\section*{Appendix: Noise of an ideal $p$--$n$ junction from minority-carrier diffusion}

\subsection*{Premises and conventions}

An $n^+p$ junction has a neutral $p$-type base of cross-section $A$ that extends from $x=0$, the edge of the depletion layer, to $x=W$, an ohmic contact. The $n^+$ side lies at $x<0$. All quantities depend on $x$ and on time $t$. The ideal junction is defined by six premises.
\begin{enumerate}
\item The electron density $n$ in the base is small compared with the acceptor density $N_A$, so that electrons recombine at the rate $n/\tau$ per volume, with a constant lifetime $\tau$.
\item The base is neutral and its electric field is neglected for the electrons, which move by diffusion with a constant coefficient $D$.
\item The current of holes through the junction is neglected.
\item Electrons cross the depletion layer without delay, generation or recombination. At its edge $n(0)=n_0e^{v}$ with $v=eV/kT$, where $V$ is the junction voltage, $n_0$ the equilibrium density and $e>0$ the elementary charge.
\item At the contact $n(W)=n_0$ at every instant.
\item $W$ does not depend on $V$, and there is no series resistance.
\end{enumerate}
$V$ and the current $I$ are positive in the forward direction. If $J$ is the particle flux density of electrons toward $+x$, then $I=eAJ(0)$. The displacement current of the depletion layer is left out of $I$ and of the admittance $Y$. Under a fixed voltage it has no fluctuating part.

Small signals vary as $e^{i\omega t}$ with $\omega=2\pi f$. Spectral densities are one-sided: the variance of a fluctuating quantity is $\int_0^\infty S\,df$. In this convention independent instantaneous events of mean rate $r$ form a Poisson sequence whose event rate has the white spectral density $2r$.

\subsection*{Problem 1. The stationary current}

Find the stationary electron density in the base and the current $I(V)$.

\paragraph{Solution.} Stationary diffusion with recombination $n/\tau$ and thermal generation $n_0/\tau$ obeys
\begin{equation}
D\,\frac{d^2n}{dx^2}=\frac{n-n_0}{\tau}.
\label{eq:stat}
\end{equation}
With the diffusion length $L=\sqrt{D\tau}$, the excess density is a combination of $e^{x/L}$ and $e^{-x/L}$. The combination that vanishes at $x=W$ is proportional to $\sinh[(W-x)/L]$, and the value at $x=0$ fixes its factor:
\begin{equation}
n(x)=n_0+n_0\left(e^{v}-1\right)\frac{\sinh[(W-x)/L]}{\sinh(W/L)}.
\label{eq:profile}
\end{equation}
The flux density at the junction is $J(0)=-D\,n'(0)$, where the prime is the derivative with respect to $x$. Hence
\begin{equation}
I=-eAD\,n'(0)=I_s\left(e^{v}-1\right),\qquad
I_s=\frac{eADn_0}{L}\coth\frac{W}{L}.
\label{eq:diode}
\end{equation}
For $v\to-\infty$ the current tends to $-I_s$. Equation \eqref{eq:diode} also gives $I+I_s=I_se^{v}$, which is proportional to $n(0)$.

\subsection*{Problem 2. The small-signal admittance}

A voltage $\delta V e^{i\omega t}$ is added to $V$. Find $Y(\omega)=\delta I/\delta V$ to first order in $\delta V$.

\paragraph{Solution.} The amplitude $\delta n(x)$ of the density obeys the time-dependent diffusion equation,
\begin{equation}
D\,\delta n''=\left(\frac1\tau+i\omega\right)\delta n .
\label{eq:ac}
\end{equation}
The boundary values are $\delta n(W)=0$ and, from the derivative of $n_0e^{eV/kT}$ with respect to $V$, $\delta n(0)=n(0)\,e\,\delta V/kT$. Define
\begin{equation}
\lambda=\frac{\sqrt{1+i\omega\tau}}{L},\qquad
\psi(x)=\frac{\sinh[\lambda(W-x)]}{\sinh(\lambda W)},
\label{eq:psi}
\end{equation}
with the root of positive real part. The function $\psi$ satisfies $D\psi''=(1/\tau+i\omega)\psi$, $\psi(0)=1$ and $\psi(W)=0$. The solution is therefore $\delta n(x)=\delta n(0)\,\psi(x)$. Since $\psi'(0)=-\lambda\coth(\lambda W)$, the current amplitude is $\delta I=eAD\,\delta n(0)\,\lambda\coth(\lambda W)$, and
\begin{equation}
Y(\omega)=\frac{e^2AD\,n(0)}{kT}\,\lambda\coth(\lambda W).
\label{eq:Y}
\end{equation}
At $\omega=0$ one has $\lambda=1/L$, and \eqref{eq:Y} becomes the conductance
\begin{equation}
g=Y(0)=\frac{e(I+I_s)}{kT}=\frac{dI}{dV}.
\label{eq:g}
\end{equation}

\subsection*{Problem 3. The microscopic sources}

Find the spectral densities of the random diffusion flux and of the random generation and recombination rate. Check their strength against the density fluctuations of independent electrons in equilibrium.

\paragraph{Solution.} Divide the base into cells of thickness $d$. An electron hops to each neighbouring cell at the rate $\Gamma=D/d^2$. Between cells $j$ and $j+1$ the mean net number of hops per unit time is $\Gamma Ad(n_j-n_{j+1})$, which tends to $-AD\,n'$ for small $d$, so this choice of $\Gamma$ reproduces diffusion.

Take the hops as independent instantaneous events. This presumes independent electrons and frequencies far below the rate at which their momentum relaxes. The noise of hops to the right and to the left adds, although their mean fluxes subtract. The net hop rate through the interface has the spectral density $2\Gamma Ad(n_j+n_{j+1})$. Division by $A^2$ turns it into that of the flux density, $2D(n_j+n_{j+1})/(Ad)$. Hops through different interfaces are independent, and $1/d$ on the diagonal becomes a delta function as $d\to0$. The random flux density $\xi$ thus has
\begin{equation}
S_\xi(x,x')=\frac{4D\,n(x)}{A}\,\delta(x-x').
\label{eq:Sxi}
\end{equation}

Generation events, with mean rate $n_0/\tau$ per volume, and recombination events, with mean rate $n/\tau$, are taken as independent too. The random net generation rate $\gamma$, averaged over the cross-section, has
\begin{equation}
S_\gamma(x,x')=\frac{2\,[n(x)+n_0]}{A\tau}\,\delta(x-x').
\label{eq:Sgamma}
\end{equation}
The two sources are uncorrelated, because they count different events.

For the check, take a uniform sample in equilibrium with periodic boundaries and length $\ell$. The Fourier amplitude $a=\int\delta n\,e^{-iqx}dx$ decays at the rate $\rho=Dq^2+1/\tau$. The flux source enters it through a divergence, which gives a factor $q^2$. With $n=n_0$ the total source strength is $(\ell/A)(4Dq^2n_0+4n_0/\tau)=4\rho n_0\ell/A$, and
\begin{equation}
\langle|a|^2\rangle=\frac{n_0\ell}{A}\int_0^\infty\frac{4\rho\,df}{\rho^2+(2\pi f)^2}=\frac{n_0\ell}{A}.
\label{eq:poisson}
\end{equation}
Then $A^2\langle|a|^2\rangle=n_0A\ell$ is the mean number of electrons, as required for independent particles at random positions. The sources thus have the strength that maintains the equilibrium fluctuations.

\subsection*{Problem 4. From the sources to the terminals}

The junction voltage is held fixed. Express the current fluctuation at frequency $\omega$ through $\xi$ and $\gamma$.

\paragraph{Solution.} With the sources included, the fluctuations of density and flux density obey
\begin{equation}
i\omega\,\delta n=-\delta J'-\frac{\delta n}{\tau}+\gamma,\qquad
\delta J=-D\,\delta n'+\xi .
\label{eq:langevin}
\end{equation}
The fixed voltage and the ohmic contact impose $\delta n(0)=\delta n(W)=0$. Multiply the first equation by the function $\psi$ of \eqref{eq:psi} and integrate over the base:
\begin{equation}
\int_0^W\psi\,\delta J'\,dx=\int_0^W\psi\gamma\,dx-\left(\frac1\tau+i\omega\right)\int_0^W\psi\,\delta n\,dx .
\label{eq:weight}
\end{equation}
Integrate the left side by parts. Because $\psi(0)=1$ and $\psi(W)=0$, it equals $-\delta J(0)-\int\psi'\delta J\,dx$. Insert $\delta J$ from \eqref{eq:langevin} and integrate $D\int\psi'\delta n'\,dx$ by parts once more. Its boundary terms vanish, which leaves
\begin{equation}
\int_0^W\psi\,\delta J'\,dx=-\delta J(0)-\int_0^W\psi'\xi\,dx-D\int_0^W\psi''\,\delta n\,dx .
\label{eq:parts}
\end{equation}
Since $D\psi''=(1/\tau+i\omega)\psi$, the terms with $\delta n$ in \eqref{eq:weight} and \eqref{eq:parts} cancel. The current fluctuation is
\begin{equation}
\delta I=eA\,\delta J(0)=-eA\int_0^W\left(\psi'\xi+\psi\gamma\right)dx .
\label{eq:response}
\end{equation}
The function that carries a voltage signal into the base therefore also weights the noise sources. At $\omega=0$ it is positive inside the base, so an excess generation of electrons lowers the forward current: part of these electrons return to the $n^+$ side.

\subsection*{Problem 5. The noise spectrum}

Evaluate the spectral density $S_I(\omega)$ of the short-circuit current.

\paragraph{Solution.} The delta functions in \eqref{eq:Sxi} and \eqref{eq:Sgamma} reduce the square of \eqref{eq:response} to a single integral,
\begin{equation}
S_I=e^2A\int_0^W\left[4Dn\,|\psi'|^2+\frac{2}{\tau}(n+n_0)\,|\psi|^2\right]dx .
\label{eq:SIint}
\end{equation}
Let $h=|\psi|^2$. From $\psi''=\lambda^2\psi$ and $\mathrm{Re}\,\lambda^2=1/L^2=1/(D\tau)$ it follows that
\begin{equation}
h''=2|\psi'|^2+\frac{2}{D\tau}\,h .
\label{eq:h}
\end{equation}
Thus $4Dn|\psi'|^2=2Dn\,h''-4nh/\tau$. The bracket in \eqref{eq:SIint} becomes
\begin{equation}
2Dn\,h''-\frac{2}{\tau}(n-n_0)\,h=2D\left(n\,h''-n''h\right)=2D\,\frac{d}{dx}\left(n\,h'-n'h\right),
\label{eq:total}
\end{equation}
where \eqref{eq:stat} was used for $n''$. The integrand is a total derivative, so the noise depends on boundary values. At $x=W$ both $h$ and $h'=2\,\mathrm{Re}(\psi^*\psi')$ vanish. At $x=0$ one has $h=1$ and $h'=-2\,\mathrm{Re}[\lambda\coth(\lambda W)]$. Therefore
\begin{equation}
S_I=2e^2AD\left\{2n(0)\,\mathrm{Re}[\lambda\coth(\lambda W)]+n'(0)\right\}.
\label{eq:SIedge}
\end{equation}
By \eqref{eq:Y} the first term is $4kT\,\mathrm{Re}\,Y$, and by \eqref{eq:diode} the second is $-2eI$. The result is
\begin{equation}
S_I(\omega)=4kT\,\mathrm{Re}\,Y(\omega)-2eI .
\label{eq:main}
\end{equation}
It holds at every bias and frequency that the premises admit, and for any ratio $W/L$.

\subsection*{Problem 6. Low frequency and short base}

Reduce \eqref{eq:main} at $\omega\to0$ and compare it with the Nyquist noise of the conductance $g$. Then find how the spectrum of a short base, $W/L\to0$, departs from its low-frequency value.

\paragraph{Solution.} With \eqref{eq:g}, $4kTg=4e(I+I_s)$, and
\begin{equation}
S_I(0)=4e(I+I_s)-2eI=2e\left(I+2I_s\right).
\label{eq:low}
\end{equation}
Written as $2e(I+I_s)+2eI_s$, this is the sum of the full shot noises of two independent opposite currents of magnitudes $I_se^{v}$ and $I_s$. The ratio to Nyquist noise is
\begin{equation}
\frac{S_I(0)}{4kTg}=\frac{I+2I_s}{2(I+I_s)}=\frac{1+e^{-v}}{2}.
\label{eq:ratio}
\end{equation}
At zero bias it equals 1, as the Nyquist theorem demands in equilibrium. For $v\to\infty$ it tends to $1/2$, and $S_I(0)/(2eI)$ tends to 1. For $v\to-\infty$ the noise tends to $2eI_s$ while $g$ tends to zero, so the ratio grows without bound.

At finite frequency let $\theta=\omega W^2/D$, $s=W/L$ and $z=\lambda W=\sqrt{s^2+i\theta}$. Equations \eqref{eq:Y} and \eqref{eq:g} give
\begin{equation}
R(\theta)=\frac{\mathrm{Re}\,Y}{g}=\frac{\mathrm{Re}(z\coth z)}{s\coth s},\qquad
S_I=4e(I+I_s)R-2eI .
\label{eq:R}
\end{equation}
For $s\to0$ at fixed $\theta$ the denominator tends to 1 and $z^2\to i\theta$. With $u=\sqrt{2\theta}$ the real part becomes
\begin{equation}
R=\frac u2\,\frac{\sinh u+\sin u}{\cosh u-\cos u}.
\label{eq:short}
\end{equation}
The series $z\coth z=1+z^2/3-z^4/45+\dots$ has an imaginary second term, while $z^4=-\theta^2$. To second order in $\theta$,
\begin{equation}
S_I=2e(I+2I_s)+\frac{4}{45}\,e(I+I_s)\,\theta^2 .
\label{eq:rise}
\end{equation}
The noise starts to rise quadratically with frequency, on a scale set by the diffusion time $W^2/D$.

\subsection*{Problem 7. A short-base silicon $n^+p$ diode}

A model diode at 300~K has a silicon base with the assumed parameters $N_A=$ 10¹⁷~cm$^{-3}$, intrinsic density $n_i=$ 10¹⁰~cm$^{-3}$, $D=$ 20~cm$^2$/s, $\tau=$ 1000~ns, $W=$ 1000~nm, $A=$ 0.01~mm$^2$ and hole mobility $\mu_p=$ 300~cm$^2$/(V\,s). The static dielectric constant of silicon is $\varepsilon=$ 11.7 (compiled value, Ioffe Institute).

(a) Find the current and its low-frequency noise at $V=$ 0.6~V, and compare the noise with that at zero bias. (b) Tabulate the approach to and departure from Nyquist noise near equilibrium. (c) Find the frequency at which the spectral density at $V=$ 0.6~V is twice its low-frequency value. (d) Compare the time in which the base restores neutrality with the diffusion time.

\paragraph{Solution.} (a) The diffusion length is $L=$ 4.47 × 10⁴~nm and $W/L=$ 0.0224, so the base is short. From $n_0=n_i^2/N_A$ and \eqref{eq:diode} the saturation current is $I_s=$ 3.20 × 10⁻¹⁵~A, and the forward current is $I=$ 0.0385~mA. The electron density at the junction is 1.20 × 10⁻⁴ of $N_A$, in accord with the first premise.

In a bandwidth $B=$ 1000~Hz at low frequency, the root-mean-square current noise is $\sqrt{S_I(0)B}$. Equation \eqref{eq:low} gives 1.11 × 10⁻¹⁰~A at this bias and 1.43 × 10⁻¹⁵~A at zero bias, where $S_I(0)=4eI_s$. The forward value of $S_I(0)/(4kTg)$ is 0.500: the diode carries half the Nyquist noise of a resistor with the same conductance and temperature.

(b) Near equilibrium $I/I_s=e^{v}-1$ and $S_I(0)/(2eI_s)=e^{v}+1$. Together with \eqref{eq:ratio} they give
\begin{center}
\begin{tabular}{cccc}
$V$ (mV) & $I/I_s$ & $S_I(0)/(2eI_s)$ & $S_I(0)/(4kTg)$\\
\hline
$-$50 & −0.855 & 1.14 & 3.96\\
0 & 0 & 2 & 1\\
50 & 5.92 & 7.92 & 0.572
\end{tabular}
\end{center}
The noise at zero current is finite, since the two opposite electron flows cancel in the mean but not in the noise.

(c) The condition $S_I(\omega)=2S_I(0)$, inserted in \eqref{eq:R}, requires
\begin{equation}
R(\theta)=\frac{3I+4I_s}{2(I+I_s)},
\label{eq:double}
\end{equation}
which tends to $3/2$ in strong forward bias. The numerical root, with the finite lifetime kept in $z$, is $\theta=$ 5.34. The diffusion time is $W^2/D=$ 0.500~ns, so the frequency is $f=\theta D/(2\pi W^2)=$ 1.70~GHz. At this frequency the real part of the admittance is larger than $g$ by one half, and the subtraction of $2eI$ in \eqref{eq:main} turns this into a doubling of the noise.

How does the noise of this diode rise above its low-frequency value, with and without forward bias? The plot shows $S_I(\omega)/S_I(0)$ against $f$ at $V=$ 0.6~V and at zero bias, with the temperature and the parameters of the base held fixed. Both curves are flat at low frequency, but the one under forward bias then rises faster and reaches 2 at $f=$ 1.70~GHz, where the zero-bias curve, which equals $\mathrm{Re}\,Y/g$, has only reached $3/2$.

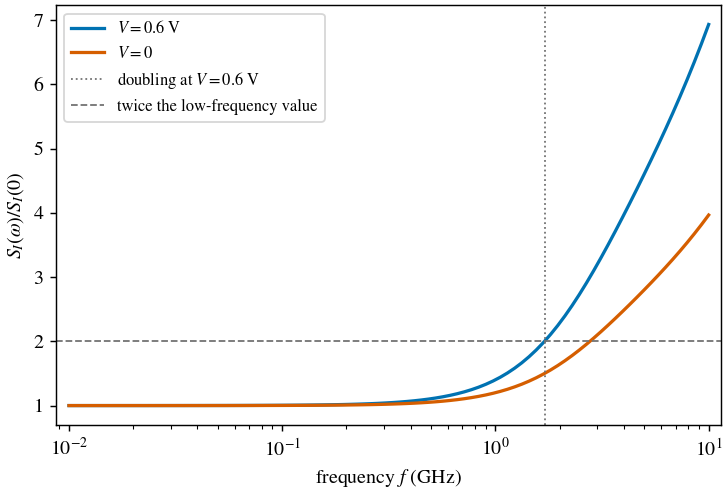

(d) In a uniform base of conductivity $\sigma=e\mu_pN_A$, charge conservation and Gauss's law give $\partial\rho_c/\partial t=-\sigma\rho_c/(\varepsilon\varepsilon_0)$ for a charge density $\rho_c$. It decays with the time constant
\begin{equation}
\tau_d=\frac{\varepsilon\varepsilon_0}{e\mu_pN_A},
\label{eq:dielectric}
\end{equation}
which is 0.216~ps here. This is less than a hundredth of the diffusion time, and $2\pi f\tau_d$ is below one hundredth at the frequency found in (c). In this model the holes thus restore neutrality fast enough for the second premise.